Converting tensors and reduced matrix elements among phase conventions

A reduced matrix element depends on three choices: the phases of the states, the phase of the operator, and the numerical factor split off in the Wigner–Eckart theorem. Each choice has its own conversion rule. We derive these rules and apply them to the p → s and p → d photoionisation amplitudes of a model aluminium atom.

1. Premises and notation

Angular momentum J is measured in units of ħ. A star denotes the complex conjugate, a dagger the adjoint, and a prime the final state of a matrix element. A multiplet is a set of 2j+1 orthonormal states |j m⟩; further labels, such as the energy, are suppressed. The number j may be an integer or a half-integer. Orbital quantum numbers l and tensor ranks k are integers. Every exponent of −1 below is an integer, so we may reverse its sign or drop an even number from it.

States. With J± = Jx ± iJy, every multiplet obeys the Condon–Shortley relations

Jz |j m⟩ = m |j m⟩,
J± |j m⟩ = √[j(j+1) − m(m±1)] |j m±1⟩.   (1)

The spherical harmonics Y(l,m) obey (1), with Y(l,0) positive on the positive z axis. They have parity (−1)^l and satisfy

Y(l,m)* = (−1)^m Y(l,−m).   (2)

Operators. A spherical tensor of rank k is a set of 2k+1 operators T(k,q), with q = −k, …, k, such that

[Jz, T(k,q)] = q T(k,q),
[J±, T(k,q)] = √[k(k+1) − q(q±1)] T(k,q±1).   (3)

Multiplication by C(k,q) = √[4π/(2k+1)] Y(k,q) is such a tensor. In particular C(1,0) = cos θ, so the dipole coordinate is z = r C(1,0).

Coupling coefficients. We write the Wigner 3j symbol on one line as (j₁ j₂ j₃; m₁ m₂ m₃), and call each pair of a j and its m a column. The symbol is real. It vanishes unless the three m add to zero and the three j form a triangle with an integer sum. Swapping two columns multiplies it by (−1)^(j₁+j₂+j₃), and reversing the signs of all three m multiplies it by the same factor. The Clebsch–Gordan coefficient is

⟨j₁ m₁, j₂ m₂|j m⟩ = (−1)^(j₁−j₂+m) √(2j+1) (j₁ j₂ j; m₁ m₂ −m).   (4)

Reduced elements. For states obeying (1) and a tensor obeying (3), the Wigner–Eckart theorem says that all matrix elements between two multiplets are one number times a coupling coefficient. The Edmonds reduced element, marked E, is defined by

⟨j′ m′|T(k,q)|j m⟩ = (−1)^(j′−m′) (j′ k j; −m′ q m) ⟨j′‖T‖j⟩_E,   (5)

and the Rose reduced element, marked R, by

⟨j′ m′|T(k,q)|j m⟩ = ⟨j m, k q|j′ m′⟩ ⟨j′‖T‖j⟩_R.   (6)

Neither depends on m′, q or m. When j′, k and j form a triangle, some choice of projections gives a nonzero 3j symbol, and we use that choice whenever we cancel the symbol from an equation. Otherwise the reduced element is defined as zero.

Two standard formulas. Gaunt's integral over the unit sphere is

∫ Y(l₁,m₁) Y(l₂,m₂) Y(l₃,m₃) dΩ = √[(2l₁+1)(2l₂+1)(2l₃+1)/(4π)] (l₁ l₂ l₃; 0 0 0) (l₁ l₂ l₃; m₁ m₂ m₃).   (7)

The symbol with zero projections vanishes when l′+k+l is odd. When l′+k+l = 2g is even and the triangle condition holds, Racah's closed form is

(l′ k l; 0 0 0) = (−1)^g W,
W = √[(2g−2l′)! (2g−2k)! (2g−2l)!/(2g+1)!] × g!/[(g−l′)! (g−k)! (g−l)!].   (8)

The number W is positive and is unchanged by any permutation of l′, k and l.

2. Which phases are free

Multiply each state |j m⟩ by a number u(m) of modulus one. The matrix element of J+ from m to m+1 then gains the factor u(m+1)* u(m). To preserve (1) this factor must be 1, so u(m+1) = u(m). A multiplet therefore has one free phase u, shared by all its members.

Likewise, multiply the components of a nonzero tensor by phase factors w(q). The J+ relation in (3) acquires w(q) on the left and w(q+1) on the right, so these must be equal. A tensor has one free phase w.

Now change the initial multiplet by u, the final multiplet by u′ and the tensor by w. A bra takes the conjugate factor, so every matrix element is multiplied by u′* w u. The coupling coefficients in (5) and (6) are fixed numbers, and the whole change falls on the reduced element:

new reduced element = u′* w u × old reduced element.   (9)

This holds in both normalisations. Since u′* w u has modulus one, a change of phases preserves the modulus of the reduced element.

3. From Rose to Edmonds

Equation (4) gives

⟨j m, k q|j′ m′⟩ = (−1)^(j−k+m′) √(2j′+1) (j k j′; m q −m′).

Swapping the first and third columns supplies (−1)^(j+k+j′). The total exponent of −1 becomes

2j + j′ + m′ = (j′−m′) + 2(j+m′).

For a nonzero element m′ = m + q. Thus j + m′ = (j+m) + q is an integer, because the rank is an integer, and the last term is even. We are left with

⟨j m, k q|j′ m′⟩ = (−1)^(j′−m′) √(2j′+1) (j′ k j; −m′ q m).

Inserting this into (6) and comparing with (5) gives

⟨j′‖T‖j⟩_E = √(2j′+1) ⟨j′‖T‖j⟩_R.   (10)

The factor contains the angular momentum j′ of the bra. Two transitions from the same initial multiplet to different j′ are therefore rescaled differently, and their ratio depends on the normalisation.

4. Two rules for the adjoint

The adjoint of multiplication by a function is multiplication by its complex conjugate. By (2), the tensor C therefore satisfies

T(k,q)† = (−1)^q T(k,−q).   (11)

We call (11) the q rule. It makes the q = 0 component Hermitian.

Let T be any tensor obeying the q rule, and put U = wT with w of modulus one. Taking the adjoint conjugates w, so

U(k,q)† = w* (−1)^q T(k,−q) = (w*/w) (−1)^q U(k,−q).

For w = i^k the ratio is w*/w = (−i)^k/i^k = (−1)^k. Since (−1)^(k+q) = (−1)^(k−q), we obtain

U(k,q) = i^k T(k,q),   U(k,q)† = (−1)^(k−q) U(k,−q).   (12)

We call the second relation the k−q rule. The steps are reversible: if U obeys the k−q rule, then T = (−i)^k U obeys the q rule. The condition w*/w = (−1)^k means w² = (−1)^k, whose two solutions are w = ±i^k. We adopt the plus sign throughout.

For odd k, the component U(k,0) is anti-Hermitian. A Hamiltonian rewritten in terms of U must therefore carry the compensating factor. For a scalar product of two tensors of rank k, each converted by (12), that factor is i^(−2k) = (−1)^k:

Σ (−1)^q T₁(k,q) T₂(k,−q) = Σ (−1)^(k−q) U₁(k,q) U₂(k,−q),   (13)

with both sums running over q.

The k−q rule survives the coupling of commuting tensors. Let U₁ and U₂ obey it, let all components of U₁ commute with those of U₂, and form the tensor of rank K

X(K,Q) = Σ ⟨k₁ q₁, k₂ q₂|K Q⟩ U₁(k₁,q₁) U₂(k₂,q₂),

summed over q₁ + q₂ = Q. Taking the adjoint reverses the signs of q₁ and q₂ in the operators and supplies (−1)^(k₁+k₂−Q). The order of the operators can be restored because they commute. By (4) and the sign-reversal property of the 3j symbol, reversing all projections in the coefficient supplies (−1)^(k₁+k₂−K). The product of the two signs is (−1)^(K−Q), so

X(K,Q)† = (−1)^(K−Q) X(K,−Q).

For two tensors obeying the q rule, the first sign would be (−1)^Q. Their coupled product then departs from the q rule by the factor (−1)^(k₁+k₂−K).

5. Exchanging bra and ket

The adjoint rule connects a transition with its reverse. For a tensor obeying (11),

⟨j′ m′|T(k,q)|j m⟩* = (−1)^q ⟨j m|T(k,−q)|j′ m′⟩.

Apply (5) to each side:

(−1)^(j′−m′) (j′ k j; −m′ q m) ⟨j′‖T‖j⟩_E* = (−1)^(q+j−m) (j k j′; −m −q m′) ⟨j‖T‖j′⟩_E.

The two 3j symbols are equal, since one column swap and one sign reversal turn one into the other, and the two factors cancel. Collecting the remaining signs on the right gives the exponent q + j − m − j′ + m′ = j − j′ + 2q. Dropping the even part,

⟨j′‖T‖j⟩_E* = (−1)^(j−j′) ⟨j‖T‖j′⟩_E.   (14)

For a tensor obeying the k−q rule, the first line has an extra (−1)^k, which passes through every step:

⟨j′‖U‖j⟩_E* = (−1)^(k+j−j′) ⟨j‖U‖j′⟩_E.   (15)

No choice of multiplet phases entered this argument. By (10), the Rose forms of (14) and (15) have the additional factor √[(2j+1)/(2j′+1)] on the right.

6. Time reversal and the states i^l Y(l,m)

Time reversal Θ is antiunitary: it conjugates numerical factors, and ⟨Θa|Θb⟩ = ⟨a|b⟩* for any states a and b. For a particle without spin, we take Θ to be complex conjugation of the position wave function. Define

Z(l,m) = i^l Y(l,m).

By section 2 these functions still obey (1). By (2),

Z(l,m)* = (−i)^l (−1)^m Y(l,−m) = (−1)^(l−m) Z(l,−m).

They are thus an instance of the phase convention

Θ|j m⟩ = (−1)^(j−m) |j −m⟩,   (16)

which we assume for both multiplets in this section.

Suppose that T obeys the q rule and has a definite behaviour under time reversal,

Θ T(k,q) Θ⁻¹ = τ (−1)^q T(k,−q),

with τ = +1 for a time-even tensor and τ = −1 for a time-odd one. Equation (2) shows that C is time-even. Because Θ turns i^k into (−i)^k, the tensor U = i^k T satisfies

Θ U(k,q) Θ⁻¹ = τ (−1)^(k−q) U(k,−q).   (17)

Apply antiunitarity to a matrix element of U, and insert (16) for both states and (17) for the operator. With m′ + q + m = 2m′, the result is

⟨j′ m′|U(k,q)|j m⟩* = τ (−1)^(j′+k+j−2m′) ⟨j′ −m′|U(k,−q)|j −m⟩.

By (5) and the sign-reversal property, the element on the right equals

(−1)^(j′+m′) (−1)^(j′+k+j) (j′ k j; −m′ q m) ⟨j′‖U‖j⟩_E.

All the powers of −1 on the right combine to (−1)^(j′−m′), which is the sign that (5) gives on the left. Cancelling it and the 3j symbol leaves

⟨j′‖U‖j⟩_E* = τ ⟨j′‖U‖j⟩_E.   (18)

In this convention a time-even tensor has real reduced elements, and a time-odd tensor has imaginary ones. Combining (18) with (15) removes the complex conjugate:

⟨j′‖U‖j⟩_E = τ (−1)^(k+j−j′) ⟨j‖U‖j′⟩_E.   (19)

Now take the tensor

B(k,q) = i^k C(k,q)

between the states Z. The integrand of its matrix element has parity (−1)^(l′+k+l), so a nonzero element requires l′+k+l to be even. Then k+l−l′ is even as well. With τ = +1, equations (18) and (19) show that the Edmonds element of B is real and symmetric in l and l′. Its sign follows from evaluating the integral.

7. The reduced elements of C and B

Write c(l′,k,l) for the Edmonds element of C between the states Y, and b(l′,k,l) for the Edmonds element of B between the states Z. The matrix element of C is

⟨l′ m′|C(k,q)|l m⟩ = √[4π/(2k+1)] ∫ Y(l′,m′)* Y(k,q) Y(l,m) dΩ.

Remove the conjugate with (2) and apply (7). The factor √[4π/(2k+1)] cancels, leaving

(−1)^m′ √[(2l+1)(2l′+1)] (l′ k l; 0 0 0) (l′ k l; −m′ q m).

In (5) the last 3j symbol is accompanied by (−1)^(l′−m′). Dividing by both gives

c(l′,k,l) = (−1)^l′ √[(2l+1)(2l′+1)] (l′ k l; 0 0 0).   (20)

To convert, use (9) with u = i^l, u′ = i^l′ and w = i^k:

b(l′,k,l) = i^(l+k−l′) c(l′,k,l).   (21)

For a nonzero element, l′+k+l = 2g, and so l+k−l′ = 2(g−l′). The conversion factor is then the sign (−1)^(g−l′). Equation (20) contributes (−1)^l′ and equation (8) contributes (−1)^g. The three signs multiply to (−1)^(2g) = 1. Including the cases in which the symbol vanishes,

b(l′,k,l) = √[(2l+1)(2l′+1)] |(l′ k l; 0 0 0)| = b(l,k,l′) ≥ 0.   (22)

This result needs the change of both the states and the operator. If the states are changed to Z while C is kept, (9) gives the factor i^(l−l′), and the element is (−i)^k b. A nonzero element is then imaginary for odd k and negative for k = 2. The symmetry also needs the Edmonds normalisation. By (10), the Rose element is b/√(2l′+1) = √(2l+1) W, which is positive but changes under the exchange of unequal l and l′.

For a dipole transition with l′ = l+1, put k = 1 and g = l+1 in (8):

W = (l+1) √[2 (2l)!/(2l+3)!] = √[(l+1)/((2l+1)(2l+3))].

Equation (22) gives b = √(l+1). The element for l′ = l−1 follows from the symmetry, with l lowered by one. The factor in (21) is 1 for l′ = l+1 and −1 for l′ = l−1. Hence, with l ≥ 1 in the second line,

b(l+1,1,l) = √(l+1),   c(l+1,1,l) = √(l+1),
b(l−1,1,l) = √l,   c(l−1,1,l) = −√l.   (23)

For an initial p orbital, l = 1, and the final orbitals are s (l′ = 0) and d (l′ = 2). Equations (9), (10) and (23) give these reduced elements:

States, operator, normalisation | p → s | p → d
Y, C, Edmonds | −1 | √2
Y, C, Rose | −1 | √(2/5)
Z, C, Edmonds | −i | −i√2
Z, B, Edmonds | 1 | √2
Z, B, Rose | 1 | √(2/5)

8. Photoionisation amplitudes in the two conventions

Consider one electron in a central potential, with spin left out. It starts in a p orbital [f(r)/r] Y(1,m), where f is real and normalised and the three values of m are equally and incoherently populated. Light of photon energy ħω, linearly polarised along z, ejects it in the direction n. We use first-order perturbation theory and the electric dipole approximation.

The final state for detection along n is the scattering state with incoming spherical waves. Its partial-wave expansion is

ψ = Σ i^l′ exp(−iδ_l′) [f_l′(r)/r] Y(l′,m′) Y(l′,m′; n)*,   (24)

summed over l′ and m′. The first harmonic is a function of the electron's position angles, and the second is evaluated at n. The radial functions f_l′ are real and normalised to a delta function in energy. At large r each is a positive constant times sin(κr − l′π/2 + δ_l′ + χ). Here κ is the wave number, χ is the l′-independent logarithmic phase of a Coulomb tail, and δ_l′ is the total phase shift, including the Coulomb part. Define the real radial integrals

ρ_l′ = ∫ f_l′(r) r f(r) dr,

taken from zero to infinity. We write ρ_s, δ_s for l′ = 0 and ρ_d, δ_d for l′ = 2.

The amplitude A(m) is the matrix element of z = r C(1,0) from the initial orbital to ψ. The bra conjugates the coefficients in (24), and q = 0 forces m′ = m. By (5),

A(m) = Σ (−i)^l′ exp(iδ_l′) ρ_l′ Y(l′,m; n) (−1)^(l′−m) (l′ 1 1; −m 0 m) c(l′,1,1),   (25)

where the sum runs over l′ = 0 and 2, and the s term is absent for m = ±1.

In the other convention, the product i^l′ Y(l′,m′) in (24) is Z(l′,m′), so the same state ψ is expanded with no explicit power of i. Taking Z(1,m) for the initial orbital and r B(1,0) = iz for the operator gives

A_new(m) = Σ exp(iδ_l′) ρ_l′ Y(l′,m; n) (−1)^(l′−m) (l′ 1 1; −m 0 m) b(l′,1,1).   (26)

By (21), b(l′,1,1) = i^(2−l′) c(l′,1,1) = −(−i)^l′ c(l′,1,1). Therefore A_new(m) = −A(m), term by term. The common factor is i² = −1, with one i from the initial state and one from the operator, and it drops out of every squared modulus. To use Rose elements in (25) or (26), replace the product of (−1)^(l′−m) and the 3j symbol by ⟨1 m, 1 0|l′ m⟩, as (6) requires.

To evaluate (26), introduce the reduced amplitudes

M_s = ρ_s exp(iδ_s),   M_d = √2 ρ_d exp(iδ_d),

which contain the values of b from (23). The required 3j symbols are

(0 1 1; 0 0 0) = −1/√3,
(2 1 1; 0 0 0) = √(2/15),
(2 1 1; −1 0 1) = (2 1 1; 1 0 −1) = −1/√10.

Let x be the cosine of the angle between n and the z axis, and let P₂ = (3x² − 1)/2. The harmonics are Y(0,0) = 1/√(4π) and Y(2,0) = √[5/(4π)] P₂, with |Y(2,±1)|² = 15x²(1−x²)/(8π). Then

A_new(0) = (−M_s + √2 M_d P₂)/√(12π),
|A_new(1)|² + |A_new(−1)|² = (9/2) |M_d|² x²(1−x²)/(12π).

Add the three squared moduli and use the identity 2P₂² + (9/2)x²(1−x²) = 1 + P₂:

Σ |A(m)|² = [|M_s|² + |M_d|² (1 + P₂) − 2√2 Re(M_s M_d*) P₂]/(12π).

With energy-normalised final states, Fermi's golden rule gives the differential cross section as 4π²αħω times the average of |A(m)|² over the three initial states, where α is the fine-structure constant. Since P₂ averages to zero over the sphere, the result has the form

dσ/dΩ = [σ/(4π)] (1 + βP₂),

with total cross section σ and asymmetry parameter β given by

σ = (4π²αħω/9) (ρ_s² + 2ρ_d²),   (27)

β = [2ρ_d² − 4ρ_s ρ_d cos(δ_s − δ_d)]/(ρ_s² + 2ρ_d²).   (28)

These formulas also show the effect of an incomplete conversion. If b is inserted for c in (25), the factor (−i)^l′ is counted twice. Compared with (26), the s term is unchanged and the d term is reversed. The cosine term in (28) changes sign while (27) stays the same, so a check of the total cross section cannot reveal this error.

If instead Rose elements are inserted in (26) without changing the coupling coefficient, the s term is unchanged and the d term is divided by √5. The outcome is (27) and (28) with ρ_d replaced by ρ_d/√5.

9. Numerical illustration: a model aluminium atom

We model a free aluminium atom as one p electron outside a spherical core, under the premises of section 8. The photon energy is 10 eV, which we assume lies above the model's ionisation threshold. Radial integrals and reduced amplitudes are given in units of a₀/√Eh, where a₀ is the Bohr radius and Eh the Hartree energy.

The assumed radial integrals are ρ_s = 2.0 and ρ_d = 3.0. The assumed phase shifts are δ_s = 2.5 rad and δ_d = 0.5 rad. All the following values belong to this model and are not data for aluminium.

In the convention with Z, B and Edmonds elements, M_s has real part −1.60 and imaginary part 1.20. The amplitude M_d has real part 3.72 and imaginary part 2.03. Equations (27) and (28) give

σ = 7.25 × 10⁻¹⁸ cm²,   β = 1.27.

The d channel carries the fraction 2ρ_d²/(ρ_s² + 2ρ_d²) = 0.818 of the cross section.

The next table lists, for four conventions, the radial integral times the angular reduced element in each channel. The last two columns come from integrating that convention's own squared amplitudes over the emission angle, with weight 1 for σ and weight P₂ for β.

Convention | p → s | p → d | σ in cm² | β
Y, C, Edmonds | −2 | 4.24 | 7.25 × 10⁻¹⁸ | 1.27
Y, C, Rose | −2 | 1.90 | 7.25 × 10⁻¹⁸ | 1.27
Z, B, Edmonds | 2 | 4.24 | 7.25 × 10⁻¹⁸ | 1.27
Z, B, Rose | 2 | 1.90 | 7.25 × 10⁻¹⁸ | 1.27

The relative sign and the ratio of the two reduced amplitudes change from one convention to another, while σ and β agree in all four rows.

Counting (−i)^l′ twice would leave σ unchanged but give β = 0.364. The ratio of emission along the polarisation to emission perpendicular to it is (1 + β)/(1 − β/2), and it would fall from the correct 6.24 to 1.67. Using Rose elements with the Edmonds coefficient would give β = 1.06 and σ = 2.50 × 10⁻¹⁸ cm², which is 34.5 percent of the model's correct cross section.

Compared with the correct dσ/dΩ, which all four conventions share, the two incomplete conversions distort the angular distribution in different ways, as the plot shows for ħω = 10 eV and the assumed radial integrals and phase shifts. Counting (−i)^l′ twice flattens the curve, which crosses the correct one only where P₂ vanishes, at 54.7° and 125.3° from the polarisation. Using Rose elements with the Edmonds coefficient keeps a similar shape but lowers the emission at every angle.

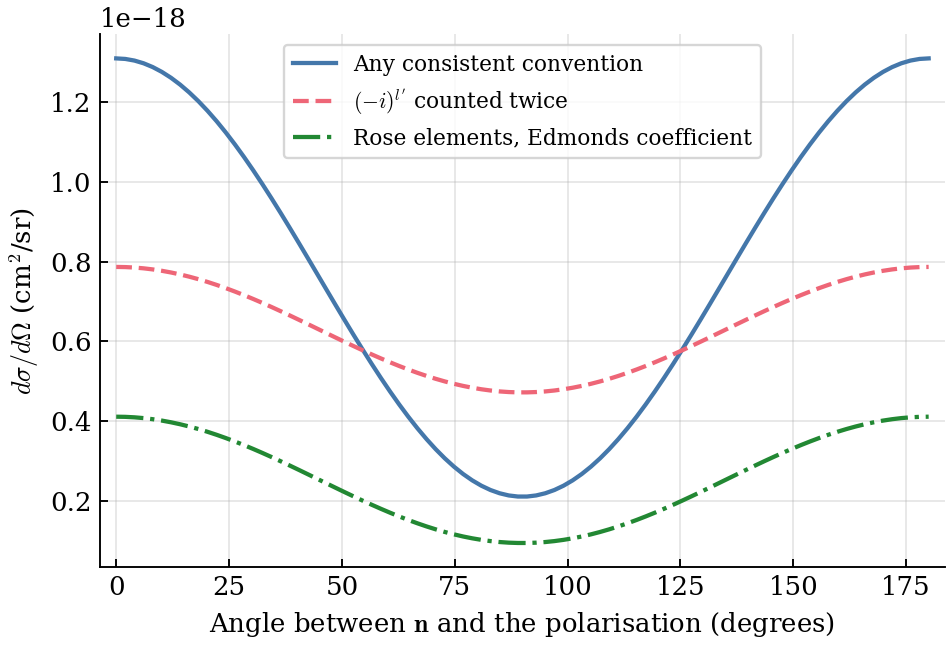

